\section*{Cluster moves for Asakura--Oosawa colloids: a wrong neighbour search and its repair}

My first attempt, set down below, is wrong: it looks for link partners around the new position of a moved colloid and leaves out those around the old position. I follow it to its wrong answer, a second virial coefficient independent of the polymer concentration, and then repair it.

\subsection*{Model and move}

I take $N$ hard colloids of diameter $\sigma$ in a periodic cube of side $L$ and volume $\Omega=L^3$, with minimum-image distances and $\beta=1/k_BT$. The polymers are spheres of diameter $q\sigma$ that pass through one another but cannot overlap a colloid. They are exchanged with a reservoir of number density $n_p$, and I write $\eta=\pi n_p(q\sigma)^3/6$. Each colloid excludes polymer centres from a sphere of diameter $r_c=(1+q)\sigma$, and I require $L>2r_c$. Summing over the ideal polymers gives a colloid configuration the weight $\exp(n_p\Omega_{\rm free})$, where $\Omega_{\rm free}$ is the volume outside all exclusion spheres.

Three centres and any point $\mathbf x$ obey $\sum_{i<j}|\mathbf r_i-\mathbf r_j|^2\le 3\sum_i|\mathbf r_i-\mathbf x|^2$. A point common to three exclusion spheres would therefore need $3\sigma^2\le 9r_c^2/4$, so there is none for $q<2/\sqrt3-1$. In that range the effective energy is, up to a constant, a pair sum $U=\sum_{i<j}V(r_{ij})$. Outside the core, $-\beta V$ is $n_p$ times the volume shared by two exclusion spheres, which is $\pi(r_c-r)^2(2r_c+r)/12$ for $r<r_c$:
\begin{equation}\label{eq:V}
\beta V(r)=\begin{cases}\infty, & r<\sigma,\\ -\eta\,u(r), & \sigma\le r<r_c,\\ 0, & r\ge r_c,\end{cases}
\qquad u(r)=\frac{(r_c-r)^2(2r_c+r)}{2q^3\sigma^3}.
\end{equation}
All numbers below belong to a model with the assumed values $q=0.1$, $\eta=0.3$ and $L=4\,\sigma$. Its well depth at contact is $-\beta V(\sigma)=\eta\,[1+3/(2q)]=4.80$.

The move is the point reflection $G\mathbf r=2\mathbf c-\mathbf r$ in a pivot $\mathbf c$ drawn uniformly from the box. It preserves distances and is its own inverse. With all positions taken before the move, I define the old distance $r_{ij}=|\mathbf r_i-\mathbf r_j|$, the trial distance $r'_{ij}=|G\mathbf r_i-\mathbf r_j|$ and the link probability
\begin{equation}\label{eq:p}
p_{ij}=\max\{0,\,1-e^{-\beta\Delta_{ij}}\},\qquad \Delta_{ij}=V(r'_{ij})-V(r_{ij}).
\end{equation}
A seed, chosen uniformly, is the first member of the cluster. Each member $i$, in order of joining, tests the current non-members $j$ once, in order of index, and a linked colloid joins. When no tests remain, I apply $G$ to all members, without an acceptance step.

\subsection*{The wrong attempt}

My faulty reasoning runs as follows. The potential vanishes beyond $r_c$, so a colloid placed at $G\mathbf r_i$ acts on nothing farther away than $r_c$. I therefore collect the colloids within $r_c$ of that point and test those alone, which amounts to using
\begin{equation}\label{eq:bad}
\tilde p_{ij}=\begin{cases}p_{ij}, & r'_{ij}<r_c,\\ 0, & r'_{ij}\ge r_c\end{cases}\qquad\text{(wrong)}.
\end{equation}
A tilde marks every result of this rule.

I apply it to two colloids and call them bound when $\sigma\le r<r_c$. The core, the well and the outer region occupy the volumes
\begin{equation}
v_c=\frac{4\pi}{3}\sigma^3,\qquad v_w=\frac{4\pi}{3}(r_c^3-\sigma^3),\qquad v_o=\Omega-v_c-v_w
\end{equation}
in the space of separations. In the Boltzmann distribution the probability $P$ of being bound satisfies
\begin{equation}\label{eq:odds}
\frac{P}{1-P}=\frac{K}{v_o},\qquad K=\int_\sigma^{r_c}4\pi r^2e^{\eta u(r)}\,dr .
\end{equation}
A sampled $P$ thus yields the second virial coefficient of the potential \eqref{eq:V}:
\begin{equation}\label{eq:B2}
B_2=-\frac12\int\left(e^{-\beta V}-1\right)d^3r=\frac12\left(v_c+v_w-K\right)=\frac12\left(v_c+v_w-\frac{v_oP}{1-P}\right).
\end{equation}

The trial separation $2\mathbf c-\mathbf r_1-\mathbf r_2$ is uniform over the box, whatever the present configuration. If the link forms, both colloids are reflected and their distance stays $r$; otherwise it becomes $r'$. A bound pair draws $r'\ge r_c$ with probability $v_o/\Omega$, is then not tested, and separates. An unbound pair draws $r'$ in the well with probability $v_w/\Omega$, has $\Delta\le0$, forms no link, and becomes bound. Neither probability depends on the starting distance within its region, so the stationary state obeys $\tilde Pv_o=(1-\tilde P)v_w$. With \eqref{eq:B2} I obtain
\begin{equation}\label{eq:wrong}
\tilde P=\frac{v_w}{v_w+v_o}=0.0232,\qquad \tilde B_2=\frac{v_c}{2}=\frac{2\pi}{3}\sigma^3\qquad\text{(wrong)}.
\end{equation}

\subsection*{The symptom}

The polymer concentration has dropped out of \eqref{eq:wrong}, and $\tilde B_2$ is the hard-sphere value $B_2^{\rm HS}=v_c/2$. Differentiating \eqref{eq:odds} gives instead
\begin{equation}\label{eq:slope}
\frac{dP}{d\eta}=\frac{v_o}{(K+v_o)^2}\int_\sigma^{r_c}4\pi r^2u(r)\,e^{\eta u(r)}\,dr>0,
\end{equation}
because $u$ is positive in the well. At $\eta=0$ this slope is 0.116 in my box, whereas the slope of $\tilde P$ is zero at every $\eta$. The chain built on \eqref{eq:bad} therefore does not sample the Boltzmann distribution when polymers are present.

Two other checks fail to expose the fault. The chain creates no overlaps, since a trial distance below $\sigma$ lies inside the search range and links with probability 1. It also reproduces the rule \eqref{eq:p} at $\eta=0$, where overlaps are the sole source of links. To see the fault I have to use a check with the attraction switched on, such as \eqref{eq:slope}.

\subsection*{The faulty line}

The fault is the second case of \eqref{eq:bad}. The link probability depends on a difference of two energies, and $r'_{ij}\ge r_c$ removes just one of them. What remains is $\Delta_{ij}=-V(r_{ij})$, which is positive for a colloid that sat in the well of $i$ before the move. I list all cases:

\begin{center}
\begin{tabular}{llll}
\hline
old $r$ & trial $r'$ & required $p$ & used $\tilde p$\\
\hline
well or outer & core & $1$ & $1$\\
well & well & $\max\{0,1-e^{-\eta[u(r)-u(r')]}\}$ & same as $p$\\
outer & well & $0$ & $0$\\
outer & outer & $0$ & $0$\\
well & outer & $1-e^{-\eta u(r)}$ & $0$\\
\hline
\end{tabular}
\end{center}

The rules differ in the last row, where the missing link is the one that would carry a bound neighbour along. Without it, a depletion bond is broken with a probability that takes no account of its energy. The candidates must be collected around both positions:
\begin{equation}\label{eq:list}
\mathcal N_i=\{j:\ r_{ij}<r_c\}\ \cup\ \{j:\ r'_{ij}<r_c\}.
\end{equation}
For a colloid outside this set both energies vanish and $p_{ij}=0$, so skipping it changes nothing.

\subsection*{The mended derivation}

I now use \eqref{eq:p} with the list \eqref{eq:list}. I fix $G$ and a history $H$, meaning the seed and the ordered outcomes of all tests, which produces a cluster $C$ and takes configuration $X$ to $Y$. Every boundary pair, with $i\in C$ and $j\notin C$, has failed to link, with probability $1-p_{ij}=e^{-\beta\max(0,\Delta_{ij})}$. The history therefore has the probability
\begin{equation}\label{eq:W}
W_H(X\to Y)=\frac{A_H}{N}\prod_{i\in C,\ j\notin C}e^{-\beta\max(0,\Delta_{ij})},
\end{equation}
where $A_H$ collects the successful and failed tests of internal pairs, whose two colloids both end in $C$.

Starting from $Y$ with the same $G$ and the same history returns me to $X$, because $G^2$ is the identity. An internal pair now has the old distance $|G\mathbf r_i-G\mathbf r_j|=r_{ij}$ and the trial distance $|G^2\mathbf r_i-G\mathbf r_j|=r'_{ij}$, so $A_H$ is unchanged. A boundary pair has the old distance $r'_{ij}$ and the trial distance $|G^2\mathbf r_i-\mathbf r_j|=r_{ij}$, so its $\Delta_{ij}$ changes sign. Since $\max(0,\Delta)-\max(0,-\Delta)=\Delta$,
\begin{equation}\label{eq:db}
\frac{W_H(X\to Y)}{W_H(Y\to X)}=\exp\Bigl(-\beta\sum_{i\in C,\ j\notin C}\Delta_{ij}\Bigr)=e^{-\beta[U(Y)-U(X)]}.
\end{equation}
The last step holds because distances within the cluster, and among the colloids left behind, do not change. The pivot density is independent of the configuration, so summing over histories and pivots gives detailed balance with no move rejected. The premises were a pair energy that depends on distance, a self-inverse isometry drawn independently of the configuration, and a test of every pair with $p_{ij}>0$.

For two colloids, a bound pair at distance $r$ now separates with probability $(v_o/\Omega)e^{-\eta u(r)}$. Averaged over the Boltzmann density $e^{\eta u}/K$ in the well, this is $(v_o/\Omega)(v_w/K)$. The probability of binding is still $v_w/\Omega$, and equating the two fluxes gives $P/(1-P)=K/v_o$, in agreement with \eqref{eq:odds}.

\subsection*{Moves that are not their own inverse}

For a finite translation, or a rotation in unbounded space, the return move uses $G^{-1}$, which I propose as often as $G$. Let $p^{\rm fwd}_{ij}$ be \eqref{eq:p}, and let $p^{\rm rev}_{ij}$ be the same expression for the virtual move $G^{-1}\mathbf r_i$. On the way back, an internal pair has the trial distance $|\mathbf r_i-G\mathbf r_j|=|G^{-1}\mathbf r_i-\mathbf r_j|$. The two probabilities thus exchange roles, and $A_H$ need not cancel.

I therefore propose a link with probability $p^{\rm fwd}_{ij}$ and confirm it with the virtual-move factor, so that it forms with probability
\begin{equation}\label{eq:vm}
p^{\rm fwd}_{ij}\min\left(1,\frac{p^{\rm rev}_{ij}}{p^{\rm fwd}_{ij}}\right)=\min\left(p^{\rm fwd}_{ij},\,p^{\rm rev}_{ij}\right).
\end{equation}
This probability and its complement are symmetric under the exchange, so $A_H$ cancels again. A link that is proposed but not confirmed I call frustrated, and I reject the whole move if a frustrated link joins the finished cluster to a non-member. In an accepted move each boundary pair then contributes $1-p^{\rm fwd}_{ij}$, and its $\Delta_{ij}$ changes sign on the way back, so \eqref{eq:W} and \eqref{eq:db} hold as before. The list \eqref{eq:list} is still required, since it comes from the form of $p^{\rm fwd}_{ij}$. For $G=G^{-1}$ the factor is 1 and no link is frustrated.

As a check I place three colloids in a row, at assumed successive distances $g_1=1.01\,\sigma$ and $g_2=1.05\,\sigma$, and translate by an assumed step $d=0.06\,\sigma$ directed from the first towards the third. A colloid stepping towards its neighbour overlaps it and proposes a link with probability 1. One stepping away does so with probability $a_k=1-e^{-\beta[V(g_k+d)-V(g_k)]}$, where $k=1,2$ labels the gap. Averaged over the three seeds, and without the factor, the whole row moves forward with probability $(1+a_1+a_1a_2)/3=0.884$ and back with probability $(1+a_2+a_1a_2)/3=0.796$, although the two configurations have equal energy. With \eqref{eq:vm} both probabilities are $a_1a_2=0.682$.

\subsection*{Size of the error}

I return to point reflections and repeat the comparison of histories with the wrong rule \eqref{eq:bad}, for any $N$. Internal pairs keep both of their distances, so their factor still cancels. The forward move lacks the factor $e^{\beta V(r_{ij})}$ for each boundary bond that it breaks ($r_{ij}<r_c\le r'_{ij}$). The return move lacks $e^{\beta V(r'_{ij})}$ for each boundary bond that the forward move forms ($r'_{ij}<r_c\le r_{ij}$). For a history of nonzero probability, the ratio of Boltzmann-weighted fluxes, which should be 1, is
\begin{equation}\label{eq:flux}
\frac{e^{-\beta U(X)}\,\tilde W_H(X\to Y)}{e^{-\beta U(Y)}\,\tilde W_H(Y\to X)}
=\exp\Bigl[\eta\sum_{\rm broken}u(r_{ij})-\eta\sum_{\rm formed}u(r'_{ij})\Bigr].
\end{equation}
A move that breaks one bond at contact and forms none is favoured over its reverse by an excess factor of 122 in my model.

For two colloids, the omitted link probability $1-e^{-\eta u}$ has the Boltzmann average $1-v_w/K$ over the well. Of the moves that would pull an equilibrated bound pair out of range, 92.8\% should have carried the partner along, and the wrong rule carries it along in none. From \eqref{eq:odds}, \eqref{eq:B2} and \eqref{eq:wrong}, the errors in the odds of binding and in the virial coefficient are
\begin{equation}\label{eq:err}
\frac{P/(1-P)}{\tilde P/(1-\tilde P)}=\frac{K}{v_w},\qquad \tilde B_2-B_2=\frac{K-v_w}{2},
\end{equation}
both independent of the box size. I evaluate $K$ by quadrature, adding two lower assumed values of $\eta$:

\begin{center}
\begin{tabular}{cccccc}
\hline
$\eta$ & $P$ & $\tilde P$ (wrong) & $K/v_w$ & $B_2/B_2^{\rm HS}$ & $\tilde B_2/B_2^{\rm HS}$ (wrong)\\
\hline
0.1 & 0.0428 & 0.0232 & 1.88 & 0.707 & 1\\
0.2 & 0.0982 & 0.0232 & 4.59 & −0.188 & 1\\
0.3 & 0.248 & 0.0232 & 13.9 & −3.28 & 1\\
\hline
\end{tabular}
\end{center}

Since $K$ increases with $\eta$, the correct $B_2$ falls steadily and passes through zero where $K=v_c+v_w$, at $\eta=0.187$. Above that concentration the wrong search gives the wrong sign. At $\eta=0.3$ it underestimates the odds of binding by a factor of 13.9, and it returns $\tilde B_2=2.09\,\sigma^3$ where the model has $B_2=-6.87\,\sigma^3$.

The error $\tilde B_2-B_2$ of \eqref{eq:err} is the gap between the two curves in the plot, which shows both coefficients in units of $B_2^{\rm HS}$ against $\eta$ at $q=0.1$. They meet at $\eta=0$, so a test without polymers cannot reveal the fault. As polymers are added, the wrong search stays at the hard-sphere value, while the correct coefficient falls ever more steeply and changes sign at the marked concentration $\eta=0.187$.

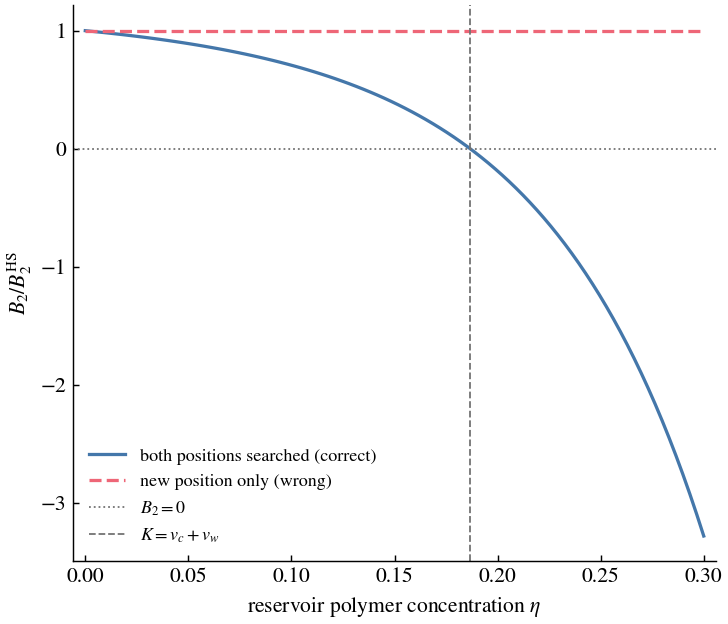

